# How bubbler output responds to bath temperature and pressure

Dear colleague,

The magnesium flow from your bubbler depends on bath temperature and bubbler pressure through a single ratio, the vapour pressure of the source divided by the total pressure. Once this is established, both sensitivities follow from one derivative, and they carry the same amplification factor.

## Premises and conventions

Let $T$ be the absolute temperature of the source, taken equal to that of the bath, and $P$ the total pressure in the gas space above it. The carrier enters at a fixed molar flow $F$, and the source compound leaves at molar flow $n$. For bis(cyclopentadienyl)magnesium, with one magnesium atom per molecule, $n$ is also the molar flow of magnesium towards the p-type GaN layer.

I assume the following:

1. The flow is steady, and the carrier neither dissolves in the source nor reacts with it.
2. The gas is an ideal mixture, and the source molecules neither associate nor decompose in it.
3. The gas leaves saturated, that is, in equilibrium with the condensed source at $T$.
4. The molar volume of the condensed source is set to zero, so its chemical potential depends on $T$ alone.
5. The saturated partial pressure $p_v$ is smaller than $P$.

The condensed source may be solid or liquid. $H$ denotes the molar enthalpy of the vapour minus that of the condensed phase, so for a solid source it is the sublimation enthalpy. A logarithm of a quantity with units means the logarithm of its ratio to a fixed unit.

## Vapour pressure and temperature

Write the chemical potential of the source in the gas as

$$\mu_g=\mu^\circ(T)+RT\ln\frac{p}{p^\circ},$$

where $p$ is its partial pressure and $p^\circ$ a fixed reference pressure. Equilibrium with the condensed phase, whose chemical potential is $\mu_c(T)$, requires $\mu_g=\mu_c$. At saturation, therefore,

$$\ln\frac{p_v}{p^\circ}=\frac{\mu_c(T)-\mu^\circ(T)}{RT}.$$

The right side does not contain $P$. Under these premises $p_v$ is thus a function of temperature alone, even with the carrier present.

To differentiate, use $\mu=h-Ts$ and $s=-\partial\mu/\partial T$, where $h$ and $s$ are molar enthalpy and entropy. They give

$$\frac{\partial}{\partial T}\left(\frac{\mu}{T}\right)=-\frac{s}{T}-\frac{\mu}{T^2}=-\frac{h}{T^2}.$$

Apply this to $\mu_c$ and to $\mu^\circ$. The enthalpy belonging to $\mu^\circ$ is that of the vapour at any partial pressure, because the term $RT\ln(p/p^\circ)$ is proportional to $T$ at fixed $p$ and cancels in $h=\mu-T\,\partial\mu/\partial T$. Hence

$$\frac{d\ln p_v}{dT}=\frac{h_g-h_c}{RT^2}=\frac{H}{RT^2}.$$

If $H$ is constant between $T_0$ and $T$, integration gives

$$p_v(T)=p_v(T_0)\exp\left[-\frac{H}{R}\left(\frac1T-\frac1{T_0}\right)\right].$$

The local slope needs the value of $H$ at $T$; the integrated form needs its constancy over the interval.

## Output of the bubbler

The leaving stream contains the carrier flow $F$ and the source flow $n$. In an ideal mixture the mole fraction of the source equals its partial pressure divided by the total pressure:

$$\frac{n}{F+n}=\frac{p_v}{P}\equiv x .$$

Multiplying out gives $n=xF+xn$, so $n(1-x)=xF$ and

$$n=F\,\frac{x}{1-x}=F\,\frac{p_v}{P-p_v}.$$

At fixed $F$, temperature and pressure enter through $x$ alone.

## The common amplification factor

Take the logarithm, $\ln n=\ln F+\ln x-\ln(1-x)$, and vary $x$ at fixed $F$:

$$d\ln n=\frac{dx}{x}+\frac{dx}{1-x}=\frac{dx}{x(1-x)}=\frac{1}{1-x}\,d\ln x .$$

Define

$$g=\frac{1}{1-x}=\frac{P}{P-p_v}.$$

Since $\ln x=\ln p_v(T)-\ln P$, we have

$$d\ln x=\frac{H}{RT^2}\,dT-d\ln P ,$$

and therefore

$$d\ln n=\frac{P}{P-p_v}\left[\frac{H}{RT^2}\,dT-d\ln P\right].$$

Reading off the two coefficients gives the result:

$$\left(\frac{\partial\ln n}{\partial T}\right)_{P,F}=\frac{P}{P-p_v}\,\frac{H}{RT^2},\qquad
\left(\frac{\partial\ln n}{\partial\ln P}\right)_{T,F}=-\frac{P}{P-p_v}.$$

For $H>0$ a warmer bath raises the output, and a higher pressure lowers it. The factor $g$ tends to 1 as $x\to0$, increases with $x$, and grows without bound as $p_v$ approaches $P$ from below.

The origin of $g$ is visible in the split

$$g=1+\frac{x}{1-x}.$$

The 1 is the response of the mole fraction. The second term is the response of the total flow $F+n=F/(1-x)$, whose logarithmic derivative with respect to $\ln x$ is $x/(1-x)$: the added vapour enlarges the stream that carries it. If you held the total outlet flow $G$ fixed instead, then $n=Gx$ and the factor would be 1.

## Compensating a bath drift

The bracket in $d\ln n$ vanishes when

$$\frac{d\ln P}{dT}=\frac{H}{RT^2}.$$

The amplification factor has dropped out. For a finite drift from $T$ to $T'$, the output is restored by the pressure

$$P'=P\,\frac{p_v(T')}{p_v(T)},$$

because this leaves $x$, and with it $n$, unchanged.

## Numerical illustration

Consider a model bubbler for bis(cyclopentadienyl)magnesium with the bath at 25 °C, or 298.15 K. The total pressure is 50 kPa and the carrier flow is 1.5 × 10⁻⁴ mol/s. I assume a vapour pressure of 5 Pa at this temperature and a constant enthalpy $H$ of 70 kJ/mol. The results below belong to this model.

The output is

$$n=F\,\frac{p_v}{P-p_v},$$

which gives 1.50 × 10⁻⁸ mol/s. The amplification factor exceeds 1 by 1.00 × 10⁻⁴, less than one part in a thousand. The bath sensitivity is 9.47 % per kelvin, and the pressure coefficient $\partial\ln n/\partial\ln P$ is −1.0001.

Now let the bath be 0.5 K too warm and the pressure 1 kPa too low. Both errors raise the output. The first-order change of $\ln n$ comes from the differential formula; the finite change comes from inserting the shifted temperature and pressure into $n=Fp_v/(P-p_v)$.

| Error | First-order change of $\ln n$ | Finite change of $\ln n$ | Finite change of $n$ |
|---|---|---|---|
| Bath alone | 0.0474 | 0.0473 | 4.84 % |
| Pressure alone | 0.0200 | 0.0202 | 2.04 % |
| Both | 0.0674 | 0.0675 | 6.98 % |

In each row the first-order change of $\ln n$ differs from the finite change by at most 1.0 % of the latter. To cancel the bath error by pressure, you would set the bubbler to 52.4 kPa.

You can also ask when amplification would matter for this source. Solving $g=P/(P-p_v)$ for the pressure gives

$$P=\frac{g}{g-1}\,p_v .$$

At the same bath temperature, a factor of 1.1 requires a total pressure of 55 Pa. At your 50 kPa, the model's temperature sensitivity therefore comes almost entirely from $H/(RT^2)$, and its pressure response is close to simple inverse proportionality.

The plot below shows $g$ against the total pressure for the model source at 25 °C, where $p_v$ is 5 Pa. The factor climbs steeply as $P$ comes down towards $p_v$ and settles towards 1 at higher pressure. The vertical line marks 55 Pa, where $g$ is 1.1; your operating pressure lies far beyond the right edge.

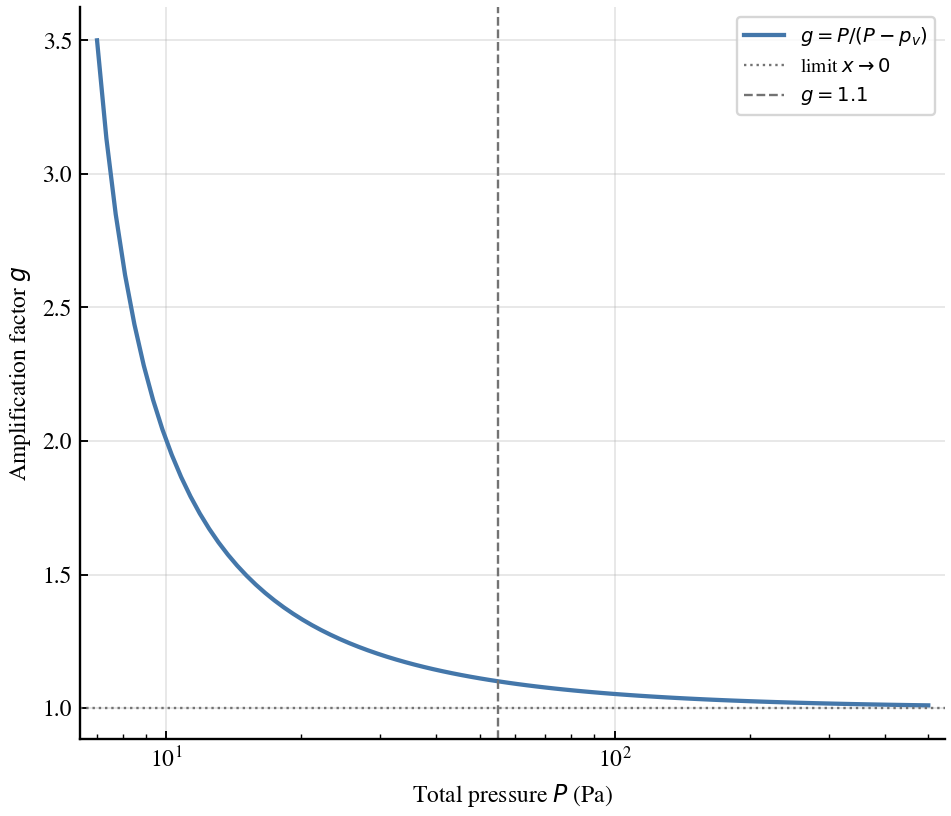

